## Appendix: Band energies of octahedral $T_1$ ground-state ions

### Model and conventions

The model centre is a high-spin Co²⁺ ion ($d^7$) on a cation site of an oxide film, with six equivalent oxygen neighbours in $O_h$ symmetry. Energies are wavenumbers, $\Delta=10Dq>0$ is the splitting between $e_g$ and $t_{2g}$, and $B>0$ is the Racah parameter. Only quartet states are treated, spin–orbit coupling is omitted, and band maxima are identified with vertical transitions at one fixed geometry. The subscript $g$ is dropped from state labels, and $T_1(P)$ names the upper of the two $T_1$ levels.

The ligands enter through $\Delta$ and $B$ alone. The complex $[\mathrm{Co(H_2O)_6}]^{2+}$, idealised as a regular octahedron, therefore obeys the same equations and gives the same numbers for the same two band positions.

The constructed spectrum has two assigned bands:

- $\nu_1$, $T_1\to T_2$, at 8000 cm⁻¹
- $\nu_3$, $T_1\to T_1(P)$, at 20000 cm⁻¹

Wanted are $\Delta$, $B$ and the position $\nu_2$ of the band $T_1\to A_2$.

### Wrong attempt: the first band read as $10Dq$

**This attempt is wrong, and so is its answer.** It argues that the first band promotes one electron from $t_{2g}$ to $e_g$, and therefore sets

$$\Delta'=\nu_1 .\qquad\text{(wrong)}$$

This gives $\Delta'=$ 8000 cm⁻¹. The separation of the two $T_1$ levels, derived below, is

$$W=\sqrt{(15B+6Dq)^2+64(Dq)^2}.$$

Setting $W=\nu_3$ and inserting $\Delta'$ gives

$$15B'=\sqrt{\nu_3^2-\left(\tfrac45\Delta'\right)^2}-\tfrac35\Delta',$$

hence $B'=$ 943 cm⁻¹. Since $A_2$ lies $10Dq$ above $T_2$, the attempt places the $A_2$ band at $\nu_1+\Delta'=$ 16000 cm⁻¹.

### The symptom

The pair $(\Delta',B')$ must reproduce both bands from which it was obtained. It reproduces $\nu_3$ by construction. The lower root of the $T_1$ matrix, however, puts the first band at

$$\tfrac12\Delta'-\tfrac{15}{2}B'+\tfrac12\nu_3,$$

which is 6926 cm⁻¹. This falls short of the reading by 1074 cm⁻¹, so the parameters contradict their own input.

### The faulty line

The faulty line is $\Delta'=\nu_1$. The level $T_2$ lies at $2Dq$ relative to the field-free $F$ term, so the line requires the ground level to lie at $-8Dq$. That is the ligand-field energy of the configuration $t_{2g}^5e_g^2$ without its electron repulsion relative to $F$. Repulsion both shifts this configuration and mixes it with $t_{2g}^4e_g^3$.

### Mended derivation

**Reduction to two electrons.** In the quartet component with $M_S=3/2$, five spin-up electrons fill the $d$ shell. This filled set is spherically symmetric. Its ligand-field energy is $3(-4Dq)+2(6Dq)=0$, and its repulsion with the two spin-down electrons is the same constant for every state. What remains is an antisymmetric orbital pair, as in triplet $d^2$. Its terms are $F$, taken as the zero of energy, and $P$ at $15B$.

**The two bases.** In $O_h$, $F$ yields $A_2+T_1+T_2$ and $P$ yields $T_1$. The $z$ component of $T_1$ has $M_L=0$ in both terms. Two determinants have $M_L=0$:

- $|1,-1|$, built from $d_{xz}$ and $d_{yz}$: pair configuration $t_{2g}^2$, ligand-field energy $-8Dq$
- $|2,-2|$, built from $d_{xy}$ and $d_{x^2-y^2}$: pair configuration $t_{2g}e_g$, ligand-field energy $2Dq$

With the filled spin-up shell restored, these are $t_{2g}^5e_g^2$ and $t_{2g}^4e_g^3$. The Clebsch–Gordan coefficients, multiplied by $\sqrt2$ for normalised determinants, give

$$F_0=\frac{2|1,-1|+|2,-2|}{\sqrt5},\qquad P_0=\frac{-|1,-1|+2|2,-2|}{\sqrt5}.$$

**Equivalence.** Repulsion contributes $15B$ times the projector on $P_0$. In the order $(t_{2g}^2,\;t_{2g}e_g)$ the strong-field matrix is therefore

$$H_s=\begin{pmatrix}3B-8Dq&-6B\\-6B&12B+2Dq\end{pmatrix}.$$

The columns of

$$U=\frac1{\sqrt5}\begin{pmatrix}2&-1\\1&2\end{pmatrix}$$

are $F_0$ and $P_0$. This matrix is orthogonal with determinant 1, and

$$U^{\mathsf T}H_sU=\begin{pmatrix}-6Dq&4Dq\\4Dq&15B\end{pmatrix}=H_w .$$

The weak-field matrix $H_w$ is thus the strong-field matrix in a rotated basis, and both have the same eigenvalues for every $Dq$ and $B$. Reversing the phase of one strong-field state changes $-6B$ to $+6B$ and leaves the eigenvalues unchanged.

**Band energies.** The eigenvalues are

$$E_\pm=\tfrac12\left(15B-6Dq\pm W\right).$$

The antisymmetric pair gives $T_2$ in $t_{2g}e_g$ and $A_2$ in $e_g^2$. Both belong to $F$, so they lie at $2Dq$ and $12Dq$. Subtracting $E_-$ yields

$$\nu_1=5Dq-\tfrac{15}{2}B+\tfrac12W,\qquad \nu_2=\nu_1+10Dq,\qquad \nu_3=W .$$

**Bounds on the first band.** Two identities follow from the definition of $W$:

$$W^2-(15B+6Dq)^2=64(Dq)^2>0,$$

$$(15B+10Dq)^2-W^2=120\,B\,Dq>0 .$$

Hence $15B+6Dq<W<15B+10Dq$, and insertion into $\nu_1$ gives

$$8Dq<\nu_1<10Dq .$$

The lower bound is the limit $Dq/B\to0$, and the upper bound is the limit $Dq/B\to\infty$.

**Order of the upper bands.** The condition $\nu_2=\nu_3$ requires $W=30Dq-15B$. Squaring and factoring the difference of squares gives $9(24Dq-30B)=16Dq$, so the levels cross at $Dq/B=27/20$. Below this ratio $A_2$ lies under $T_1(P)$; above it, $A_2$ lies higher.

**Parameters from the two bands.** Let $u=\nu_3-2\nu_1$. The expression for $\nu_1$ gives $15B=\Delta+u$. Inserting this into $W^2=\nu_3^2$ gives

$$\tfrac{16}{5}\Delta(\Delta+u)=\nu_3^2-u^2=4\nu_1(\nu_3-\nu_1).$$

For $\nu_3>\nu_1$ this quadratic has one positive root:

$$\Delta=\tfrac12\left[-u+\sqrt{u^2+5\nu_1(\nu_3-\nu_1)}\right],\qquad B=\frac{\Delta+u}{15}.$$

The right-hand side of the quadratic is positive, so $\Delta+u$ and hence $B$ are positive too.

### Size of the error

| Quantity | Wrong attempt / cm⁻¹ | Mended result / cm⁻¹ |
|---|---:|---:|
| $\Delta=10Dq$ | 8000 | 9136 |
| $B$ | 943 | 876 |
| $\nu_2$ | 16000 | 17136 |

The slip makes $\Delta$ too small by 1136 cm⁻¹, or 12.4 % of the mended value. The predicted $A_2$ band is too low by the same wavenumber, while $B$ is too large by 7.7 %. The mended ratio $Dq/B=$ 1.04 lies below the crossing, so $A_2$ lies below $T_1(P)$ in this model.

For any $B>0$ and $Dq>0$, the relative error in $\Delta$ is $1-\nu_1/\Delta$. The bounds on $\nu_1$ confine it between zero and one fifth: reading the first band as $10Dq$ underestimates the splitting by less than one fifth.

The first band climbs from four fifths of the splitting towards the full splitting as the ligand field grows relative to the repulsion, and the gap below the line $\nu_1=\Delta$ is the relative error of the wrong reading. Plotted is $\nu_1/\Delta$ against $Dq/B$, the only parameter on which this ratio depends. At the mended value $Dq/B=$ 1.04, marked by the vertical line, the ratio is 0.876.

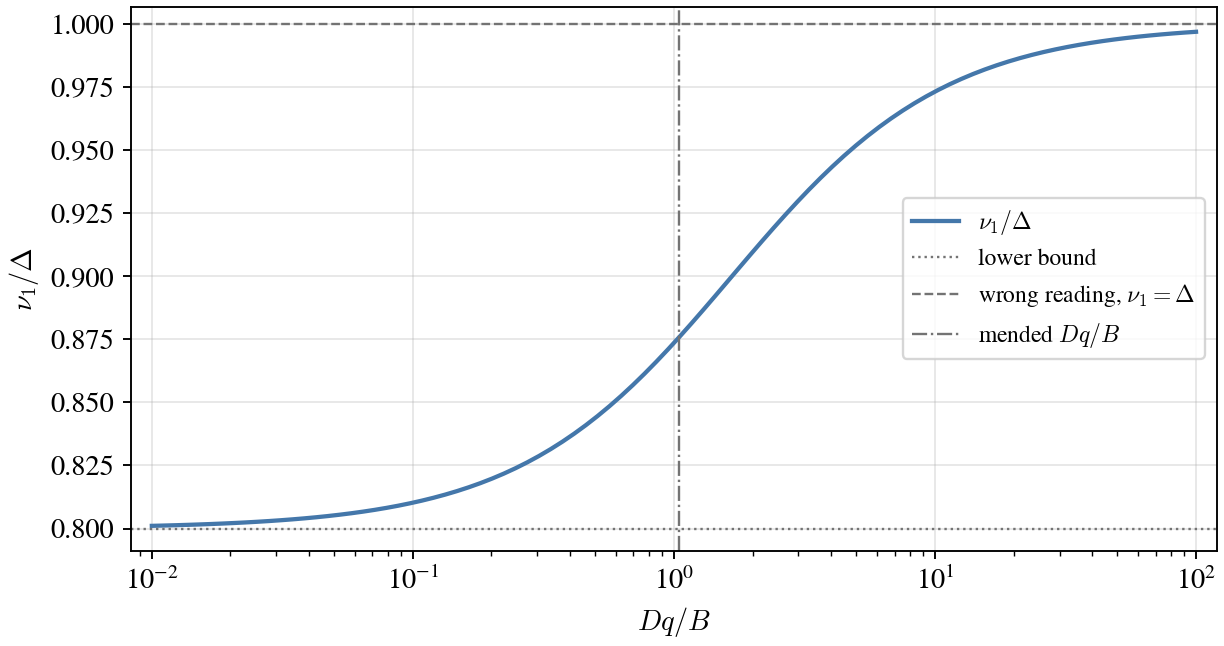

